# Comments on the disjoining pressure, the Frenkel–Halsey–Hill isotherm and the spinodal wavelength

**The result.** A flat liquid film of thickness $h$ lies between a solid and its vapour. With the Hamaker constant $A$ for solid, film and vapour, the disjoining pressure is

$$\Pi(h)=-\frac{A}{6\pi h^3}.$$

For $A<0$, wetting films obey the isotherm

$$k_BT\ln\frac{p_0}{p}=v\,\Pi(h).$$

A non-volatile film with $d\Pi/dh>0$ is unstable, which here means $A>0$. The small ripple that grows fastest has the wavelength

$$\lambda_m=\sqrt{\frac{8\pi^2\gamma}{\Pi'(h)}}=4\pi h^2\sqrt{\frac{\pi\gamma}{A}}.$$

Here $p$ is the vapour pressure over the film, $p_0$ its saturation value, $v$ the volume per molecule in the liquid, $\gamma$ the surface tension and $\Pi'=d\Pi/dh$. The forces are non-retarded, and the film is thin compared with the ripple, $2\pi h/\lambda_m\ll1$.

**The smallest model.** Two numbers describe the film, its mean thickness $h$ and the amplitude $a<h$ of one ripple:

$$h(x)=h+a\cos kx .$$

The thickness $h$ carries the isotherm, and the amplitude $a$ carries the instability. The numbers below belong to model liquids on coated wafers, with assumed material parameters.

## Comment 1, on "$A$ for solid, film and vapour"

*Why can $A$ be negative when all the atoms attract each other?*

Take pair energies $-C_{ij}/r^6$, number densities $n_i$, and a vapour of zero density. An atom $i$ at distance $z$ from a half-space of $j$ has the energy $-\pi C_{ij}n_j/(6z^3)$. Integration over $z>h$ gives, per area, for two half-spaces separated by $h$,

$$E_{ij}(h)=-\frac{A_{ij}}{12\pi h^2},\qquad A_{ij}=\pi^2C_{ij}n_in_j .$$

A film is a liquid half-space from which the part beyond $h$ has been removed. Two terms depend on this removal:

- The solid loses its attraction to the removed liquid. This adds $+A_{SL}/(12\pi h^2)$.
- The self-energy of the film is that of a half-space, minus that of the removed half-space, minus the attraction between film and removed part. The last attraction is a contact constant plus $A_{LL}/(12\pi h^2)$, so the self-energy contains $-A_{LL}/(12\pi h^2)$.

Atomic cores make the contact constants finite, and these do not depend on $h$ once $h$ exceeds the core range. Terms linear in $h$ belong to the bulk liquid. What remains is

$$W(h)=-\frac{A}{12\pi h^2},\qquad A=A_{LL}-A_{SL}.$$

So $A<0$ means that the liquid is attracted more strongly by the solid than by itself. With the convention $\Pi=-dW/dh$ the stated pressure follows, and a positive $\Pi$ thickens the film.

## Comment 2, on "$k_BT\ln(p_0/p)=v\Pi$"

*Which pressure acts on the liquid, and what has been dropped?*

The disjoining pressure is the normal pressure on the film minus the pressure of bulk liquid with the same chemical potential. At a flat surface the normal pressure is $p$, so that bulk liquid has pressure $p-\Pi$. For an incompressible liquid and an ideal vapour, equal chemical potentials require

$$v(p-\Pi-p_0)=k_BT\ln\frac{p}{p_0}
\quad\Longrightarrow\quad
k_BT\ln\frac{p_0}{p}=v\Pi+v(p_0-p).$$

The stated isotherm drops the last term. Since $1-s\le-\ln s$ for $0<s\le1$, that term is at most the fraction $vp_0/(k_BT)$ of the left side. At 300 K, with an assumed $v$ of 0.2 nm³ and an assumed $p_0$ of 10000 Pa, this bound is 4.8 × 10⁻⁴.

## Comment 3, on "wetting films obey"

*Where does the condition $A<0$ enter?*

Set $a=0$. To the same order, the free energy per area of a film that exchanges molecules with the vapour is

$$\Omega(h)=W(h)+\frac{h}{v}\,k_BT\ln\frac{p_0}{p}.$$

Its derivative vanishes when the isotherm holds. Its second derivative is $W''=-\Pi'=-A/(2\pi h^4)$, so the stationary film is a minimum for $A<0$. Solving for the thickness gives

$$h=\left[\frac{-A\,v}{6\pi k_BT\ln(p_0/p)}\right]^{1/3}.$$

For $A>0$ and $p<p_0$ the two terms of $d\Omega/dh$ are both positive, and no film thickness is stationary.

With an assumed $A$ of -1 × 10⁻²⁰ J for the wetting liquid, the formula and a direct numerical minimisation of $\Omega$ give:

| $p/p_0$ | $\Pi$ / kPa | $h$ from the isotherm / nm | $h$ at the minimum of $\Omega$ / nm |
|---|---|---|---|
| 0.99 | 208 | 1.37 | 1.37 |
| 0.999 | 20.7 | 2.95 | 2.95 |

## Comment 4, on a film that climbs a wall

*Is the height above a bath a second, independent condition?*

Let the wafer stand upright in a bath of the liquid, with isothermal vapour around it. At height $H$ the barometric law gives $p=p_0e^{-mgH/k_BT}$, where $m$ is the molecular mass. Hence $k_BT\ln(p_0/p)=mgH$, and the isotherm becomes

$$\Pi=\rho gH,\qquad \rho=\frac mv,\qquad h(H)=\left[\frac{-A}{6\pi\rho gH}\right]^{1/3}.$$

Hydrostatics leads to the same place. Bulk liquid at height $H$, connected to the bath, has pressure $p_0-\rho gH$. Equating this to $p-\Pi$ gives $\Pi=\rho gH-(p_0-p)$, which is the full relation of Comment 2. Height and vapour pressure are thus one condition written in two ways. The curvature of the film along the wall has been neglected.

For an assumed molecular mass of 80 amu, $g$ = 9.81 m/s² and a height of 0.1 m, the model film is 9.34 nm thick.

## Comment 5, on "$d\Pi/dh>0$ is unstable"

*Why does the slope of $\Pi$ decide, and not its sign?*

Now let the liquid be non-volatile, so that its volume is fixed. The ripple leaves the mean thickness unchanged, and the term of $W$ linear in $a\cos kx$ averages to zero. For the van der Waals energy the average over one period has a closed form:

$$\langle W\rangle=-\frac{A}{12\pi}\,\frac{h}{(h^2-a^2)^{3/2}}
=-\frac{A}{12\pi h^2}-\frac{A}{8\pi h^4}\,a^2+\dots$$

For small slopes the extra surface costs $\tfrac{\gamma}{2}\langle h_x^2\rangle=\gamma k^2a^2/4$. With $\Pi'=A/(2\pi h^4)$, the energy change per area is

$$\Delta F=\frac{a^2}{4}\left(\gamma k^2-\Pi'\right)+O(a^4).$$

If $\Pi'>0$, ripples with $k<k_c=\sqrt{\Pi'/\gamma}$ lower the energy. If $\Pi'<0$, every small ripple raises it.

## Comment 6, on "fastest"

*The energy released per $a^2$ is largest for $k\to0$. Why is the fastest wave not infinitely long?*

Long waves must carry liquid over long distances. Volume conservation, $\partial_th=-\partial_xq$, gives the flux per width

$$q=-\frac{\dot a}{k}\sin kx .$$

Take slow viscous flow with $kh\ll1$, no slip at the solid and no shear stress at the free surface. The velocity profile is then $u=(3q/h^3)(hz-z^2/2)$, and the dissipation per area is

$$\eta\int_0^h(\partial_zu)^2dz=\frac{3\eta q^2}{h^3},\qquad\text{with mean}\quad \frac{3\eta\,\dot a^2}{2k^2h^3}.$$

The energy released per time equals this dissipation:

$$-\frac{a\dot a}{2}(\gamma k^2-\Pi')=\frac{3\eta\,\dot a^2}{2k^2h^3}
\quad\Longrightarrow\quad
\frac{\dot a}{a}=\omega(k)=\frac{h^3k^2}{3\eta}\left(\Pi'-\gamma k^2\right).$$

Setting $d\omega/d(k^2)=0$ gives $k_m^2=\Pi'/(2\gamma)$, and $\lambda_m=2\pi/k_m$ is the stated wavelength. It is $\sqrt2$ times the shortest growing wavelength $2\pi/k_c$. The prefactor $h^3/(3\eta)$ cancels from $k_m$, so the viscosity sets the time and not the length. The growth time at the maximum is

$$\tau_m=\frac{1}{\omega(k_m)}=\frac{12\eta\gamma}{h^3\Pi'^2}=\frac{48\pi^2\eta\gamma h^5}{A^2}.$$

## Comment 7, numbers for the unstable film

A second model liquid, on a wafer whose coating attracts it weakly, has these assumed parameters: $A$ = 10⁻²⁰ J, $\gamma$ = 0.02 N/m and $\eta$ = 0.001 Pa s. The film thickness is 5 nm.

| Quantity | Closed form | Numerical maximum of $\omega(k)$ |
|---|---|---|
| $\lambda_m$ / nm | 787 | 787 |
| $\tau_m$ / ms | 0.296 | 0.296 |

The shortest growing wavelength is 557 nm. The premise $kh\ll1$ can be checked afterwards: $k_mh=\sqrt{A/(4\pi\gamma)}/h$, which is 0.040 here.

The growth rate $\omega(k)$ of a small ripple is plotted against its wavenumber $k$, with $h$ = 5 nm, $A$ = 10⁻²⁰ J, $\gamma$ = 0.02 N/m and $\eta$ = 0.001 Pa s held fixed. It rises from zero at $k=0$ to a maximum at $k_m$ and falls back to zero at $k_c$. Beyond $k_c$ it is negative, so shorter ripples decay.

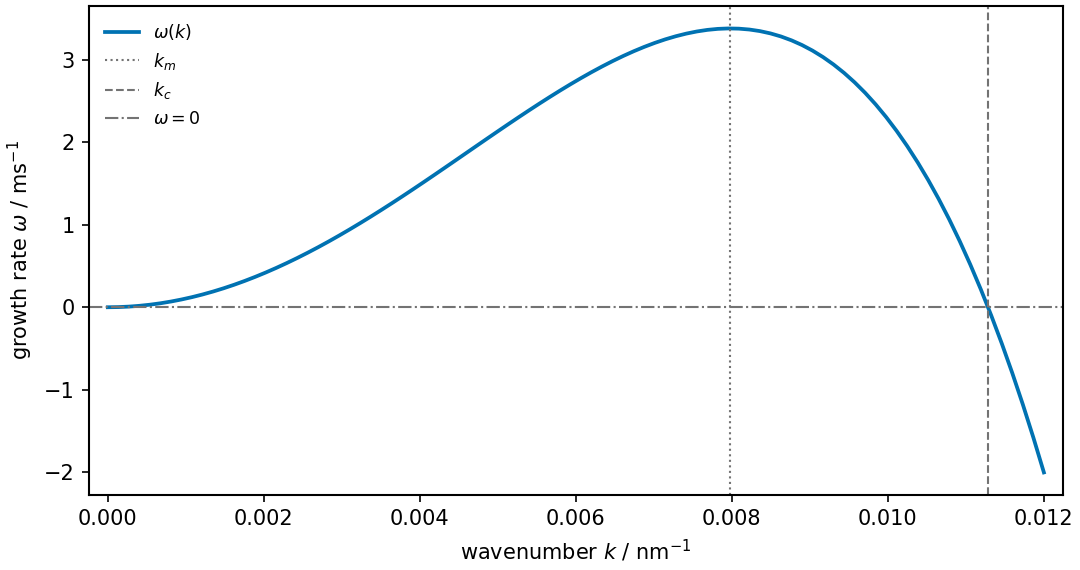

## Comment 8, on going from one ripple to any small disturbance

*Does the one-mode answer carry over to the general statement?*

The pressure in the film is $p-\gamma h_{xx}-\Pi(h)$. The same viscous flow then gives the film equation

$$\partial_th=-\partial_x\left[\frac{h^3}{3\eta}\left(\gamma h_{xxx}+\Pi'(h)h_x\right)\right].$$

Linearised about a flat film, it has constant coefficients. Each Fourier component therefore evolves by itself, and inserting $a\cos kx$ returns the $\omega(k)$ of Comment 6. The one-mode model thus reproduces the linear theory mode by mode.

The van der Waals form is not needed for this step. For any smooth $W$,

$$\langle W(h+a\cos kx)\rangle=W+\tfrac14a^2W''+O(a^4),\qquad W''=-\Pi',$$

so $\lambda_m=\sqrt{8\pi^2\gamma/\Pi'}$ holds for any smooth $\Pi(h)$ with $\Pi'>0$, as long as $k_mh=h\sqrt{\Pi'/(2\gamma)}\ll1$, the premise of the flow in Comment 6. The second form, with $h^2$ and $A$, uses $\Pi'=A/(2\pi h^4)$.

## Comment 9, on short ripples of finite amplitude

*Does a ripple with $k>k_c$ shrink at every amplitude?*

Keep the closed form of $\langle W\rangle$ together with the small-slope surface energy, $ak\ll1$. For $A>0$ the energy is stationary at $a=0$ and where

$$\left(1-\frac{a^2}{h^2}\right)^{5/2}=\frac{k_c^2}{k^2}
\quad\Longrightarrow\quad
a_*=h\sqrt{1-\left(\frac{k_c}{k}\right)^{4/5}}\qquad(k>k_c).$$

Below $a_*$ the one-mode energy rises with $a$, and above $a_*$ it falls. At $k=2k_c$ the turning point lies at $a_*/h$ = 0.652. Short ripples are thus stable against small amplitudes, while within this one-mode family a sufficiently deep ripple lowers its energy by growing. As $k\to k_c$ from above, $a_*$ goes to zero, and the barrier disappears where the linear instability begins.